LÖWDIN BASIS, OVERLAP EXPANSION AND ZERO DIFFERENTIAL OVERLAP
A guided repair of one wrong derivation

1. The problem and its conventions

Take real, normalised basis functions χ₁, χ₂, … with overlap matrix S = 1 + σ. The matrix σ has zeros on its diagonal and the overlaps s_mn off it. H is a real symmetric one-electron matrix in this basis, for instance the closed-shell Fock matrix at a fixed density. Its orbital energies E solve

    H c = E S c.

The Löwdin functions are

    λ_n = Σ_k χ_k (S^-1/2)_kn,

and in their basis the matrix becomes

    H' = S^-1/2 H S^-1/2,

with the same energies E and a unit overlap matrix.

Orders are counted as follows. Multiply every s_mn and every off-diagonal H_mn by a bookkeeping factor η, and leave the diagonal elements H_mm alone. "Order p" means the terms in η^p. An off-diagonal element of H therefore counts as first order, just like an overlap.

The example is a model of the ethylene π pair: one 2p function on each carbon atom, perpendicular to the molecular plane, with phases chosen so that the overlap is positive, s = 0.27. The two functions are equivalent by symmetry, so

    H₁₁ = H₂₂ = α,   H₁₂ = H₂₁ = β.

For numbers, assume α = −10 eV and β = −5 eV. The energies below belong to this model.

The task: find both π levels through second order.

PAUSE AND PREDICT. Which elements of H' can change at second order: the diagonal ones, the off-diagonal ones, or both? Write down your answer before you read on.

2. The series for S^-1/2

Since σ is real and symmetric, it can be diagonalised, with eigenvalues t_i. In that eigenbasis S^-1/2 is diagonal with entries (1 + t_i)^-1/2. The binomial series of each entry converges when |t_i| < 1. Hence, if the spectral radius of σ is below 1,

    S^-1/2 = 1 − σ/2 + 3σ²/8 − …

For the pair, the eigenvalues of σ are +s and −s. The spectral radius is s = 0.27, so the series converges.

3. WRONG ATTEMPT: do not use its result

The following derivation contains an error. Try to find it as you read.

(W1) Insert the series into H' and keep the first correction:

    H' ≈ H − (σH + Hσ)/2.

(W2) For m ≠ n, the first-order part comes from the diagonal elements of H:

    H'_mn ≈ H_mn − s_mn (H_mm + H_nn)/2.

For the pair this gives H'₁₂ ≈ b, with

    b = β − sα.

(W3) The diagonal of σ is zero. The diagonal elements therefore do not change, and through second order

    H'₁₁ = H'₂₂ = α.

(W4) The levels through second order are the eigenvalues of the matrix with α on the diagonal and b off it:

    E₊ = α + b,   E₋ = α − b.      (WRONG)

With the model's parameters, b = -2.30 eV, and the wrong levels are

    E₊ = -12.30 eV,   E₋ = -7.70 eV.      (WRONG)

Here the plus sign denotes the in-phase combination χ₁ + χ₂ and the minus sign the out-of-phase one.

4. The symptom

The wrong levels lie symmetrically about α. This can be tested without any expansion of S^-1/2, because the original problem has the secular equation

    (α − E)² − (β − sE)² = 0.

PAUSE AND PREDICT. Collect the powers of E. What is the mean of the two roots? Is it α?

Collecting powers gives

    (1 − s²)E² − 2(α − sβ)E + α² − β² = 0.

The sum of the roots of a quadratic is minus the linear coefficient divided by the quadratic one. Half of that sum is

    mean = (α − sβ)/(1 − s²) = α − s b/(1 − s²).

The second form follows from α − sβ = α(1 − s²) − s(β − sα).

Now count orders. Both s and b are first order, so the mean differs from α by −sb at second order. The attempt promised levels correct through second order, yet its mean is α. A second-order term is missing.

The separation of the levels does not reveal this. A common shift of both diagonal elements moves both levels together and leaves their difference as it was. Someone who checks the separation alone will not notice the slip.

5. The faulty line

The faulty line is W3. It contains a true premise and a false conclusion.

True: the diagonal of σ is zero, so the diagonal elements of H' have no first-order change.

False: they have no second-order change either. The diagonal of a product such as σH is a sum,

    (σH)_mm = Σ_k s_mk H_km,

and each of its terms is an overlap times an off-diagonal element of H. Both factors are first order, and their product is second order. The diagonal of σ² is not zero either:

    (σ²)_mm = Σ_k s_mk².

PAUSE AND PREDICT. Would it be enough to restore the term from σH, which for the pair gives α − sβ? Test your answer by moving the zero of energy: replace H by H + cS, with c a constant.

Under this replacement, α becomes α + c and β becomes β + cs. Every Löwdin diagonal element must rise by c, because S^-1/2 (cS) S^-1/2 = c·1. But α − sβ rises by c(1 − s²). The half-repair therefore fails at second order, and the terms in σ² are needed as well.

The wrong element α passes this test, since it rises by c. The energy-zero test catches the half-repair, and the mean of the levels catches the original slip.

6. The mended derivation

Keep all products that contain up to two factors of σ:

    H' = H − (σH + Hσ)/2 + 3(σ²H + Hσ²)/8 + σHσ/4 + …

The last term arises from one factor −σ/2 on each side of H.

Off-diagonal elements. At first order, with m ≠ n, the line W2 stands:

    H'_mn ≈ H_mn − s_mn (H_mm + H_nn)/2.

With more than two functions, the terms in which σH and Hσ pass through a third function are second order, as each contains an overlap and an off-diagonal element of H.

For the pair there is no third function. Also, σ² = s²·1, so the terms with two factors of σ contribute s²β to H'₁₂, which is third order. Hence H'₁₂ = b through second order.

PAUSE AND PREDICT. Now take the diagonal. Which elements of H may stand beside two factors of σ if the result is to be second order?

The diagonal ones, because an off-diagonal element would raise the order to three. The three contributions to H'_mm are:

    from −(σH + Hσ)/2:       −Σ_k s_mk H_km
    from 3(σ²H + Hσ²)/8:     +(3/4) Σ_k s_mk² H_mm
    from σHσ/4:              +(1/4) Σ_k s_mk² H_kk

Together, through second order,

    H'_mm = H_mm − Σ_k s_mk [H_km − s_mk (3H_mm + H_kk)/4],

where k runs over all functions other than m.

For the pair, H_mm = H_kk = α, and the bracket becomes β − sα = b. The line that replaces W3 is

    H'₁₁ = H'₂₂ = α − s b.

It passes the energy-zero test: b does not change when H becomes H + cS, and α rises by c.

The mended levels through second order are

    E₊ = α − sb + b = α + b(1 − s),
    E₋ = α − sb − b = α − b(1 + s).

Their mean is α − sb, as the secular equation demands at this order.

7. Closed forms for the pair

The secular equation factorises, because (α − E)² = (β − sE)² means α − E = ±(β − sE). The roots are

    E₊ = (α + β)/(1 + s) = α + b/(1 + s),
    E₋ = (α − β)/(1 − s) = α − b/(1 − s).

PAUSE AND PREDICT. Expand 1/(1 + s) and 1/(1 − s) to first order in s. Do you recover the mended levels?

You do: b/(1 + s) = b(1 − s) + …, and b/(1 − s) = b(1 + s) + …. One factor of s is enough here, since b is itself first order.

Half the sum and half the difference of the roots give the elements of H' to all orders:

    H'₁₁ = α − s b/(1 − s²),   H'₁₂ = b/(1 − s²).

8. The size of the error

Subtract the closed-form levels from the wrong ones:

    error of E₊ = b − b/(1 + s) = s b/(1 + s),
    error of E₋ = −b + b/(1 − s) = s b/(1 − s).

Do the same for the mended levels:

    error of E₊ = −s² b/(1 + s),
    error of E₋ = s² b/(1 − s).

In magnitude, the repair multiplies each error by s. For the model of the ethylene π pair, with s = 0.27:

    In-phase level E₊
      wrong attempt: -12.30 eV, error -0.49 eV
      mended, second order: -11.68 eV, error 0.13 eV
      closed form: -11.81 eV

    Out-of-phase level E₋
      wrong attempt: -7.70 eV, error -0.85 eV
      mended, second order: -7.08 eV, error -0.23 eV
      closed form: -6.85 eV

Both wrong levels are too low. The term that W3 dropped is −sb = 0.62 eV, the same for both levels. Its ratio to the coupling |b| is s itself, or 27 percent.

The half-repair of section 5 would have shifted the diagonal by −sβ = 1.35 eV. The term s²α = -0.73 eV brings this back to −sb.

The plot below shows the errors of the wrong and the mended levels when s = 0.27 and β = −5 eV are both multiplied by η, with α = −10 eV held fixed. Both wrong levels fall below the closed form as η grows. The mended levels stay much closer to it, with E₊ slightly too high and E₋ slightly too low.

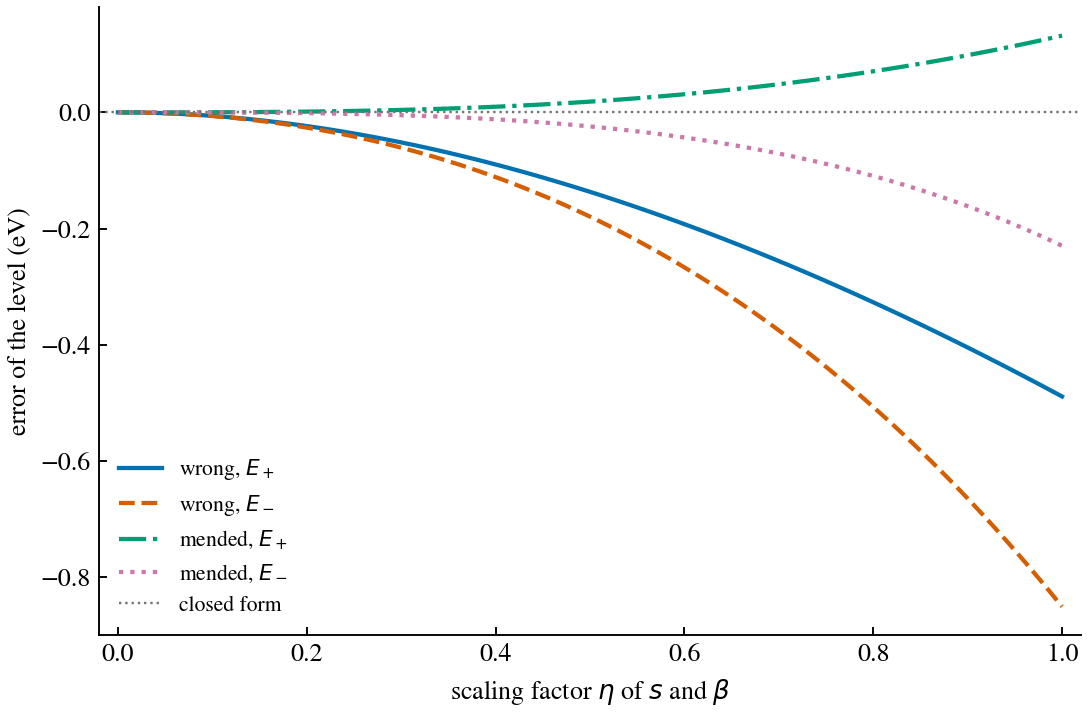

9. Zero differential overlap, and the same slip again

The Löwdin basis also simplifies the two-electron integrals, if one more premise is added. The Mulliken approximation replaces a product of two different basis functions by

    χ_m χ_n ≈ (s_mn/2)(χ_m² + χ_n²).

Integrated over space, both sides give s_mn.

PAUSE AND PREDICT. Write λ_m λ_n to first order for m ≠ n. Which terms survive once the Mulliken approximation is inserted?

From λ_n = χ_n − ½ Σ_k s_kn χ_k + …,

    λ_m λ_n = χ_m χ_n − ½ Σ_k s_kn χ_m χ_k − ½ Σ_k s_km χ_k χ_n + …

In the first sum, the term k = m contains χ_m² and is first order. The other terms contain a product of different functions, which the approximation makes first order, so with the overlap in front they are second order. In the second sum, the term k = n survives in the same way. What remains is

    λ_m λ_n ≈ χ_m χ_n − (s_mn/2)(χ_m² + χ_n²) ≈ 0.

So, under the Mulliken approximation, products of different Löwdin functions vanish to first order. A two-electron integral that contains such a product then has no first-order part. This is zero differential overlap, derived to first order.

For the pair, the result holds to all orders. Write λ₁ = pχ₁ + qχ₂ and λ₂ = qχ₁ + pχ₂. The eigenvalues of S^-1/2 are p + q = (1 + s)^-1/2 and p − q = (1 − s)^-1/2. Their squares give

    p² + q² = 1/(1 − s²),   pq = −s/[2(1 − s²)].

With the Mulliken approximation,

    λ₁λ₂ = [pq + (s/2)(p² + q²)](χ₁² + χ₂²) = 0.

PAUSE AND PREDICT. The off-diagonal product has vanished. May you now use the Coulomb integrals of χ₁ and χ₂ unchanged for λ₁ and λ₂?

That would be the slip of W3 in a new place. The diagonal product is

    λ₁² = (p² + spq)χ₁² + (q² + spq)χ₂².

The two coefficients add up to 1, and their difference is p² − q² = w, with w = (1 − s²)^-1/2. Therefore

    λ₁² = ½(1 + w)χ₁² + ½(1 − w)χ₂²,

and λ₂² follows by exchanging 1 and 2. Since w = 1 + s²/2 + …, the change begins at second order.

Let J₁₁ be the Coulomb integral of the density χ₁² with itself, and J₁₂ that of χ₁² with χ₂². By symmetry J₂₂ = J₁₁. Inserting the densities and using w² − 1 = s²/(1 − s²) gives

    J'₁₁ = J₁₁ + D,   J'₁₂ = J₁₂ − D,
    D = s²(J₁₁ − J₁₂)/[2(1 − s²)].

For assumed values J₁₁ = 16 eV and J₁₂ = 9 eV, the shift is D = 0.28 eV. The one-centre integral rises to 16.28 eV and the two-centre integral falls to 8.72 eV.

10. A last prediction

Halve both s and β, and keep α. By what factor does the dropped term −sb shrink?

Answer: b = β − sα is halved, and so is s. The dropped term falls to one quarter, as a second-order term must. The first-order splitting 2|b| falls to one half. A zero on the diagonal of σ removes the first-order change of H'_mm; the second-order change has to be worked out from the products.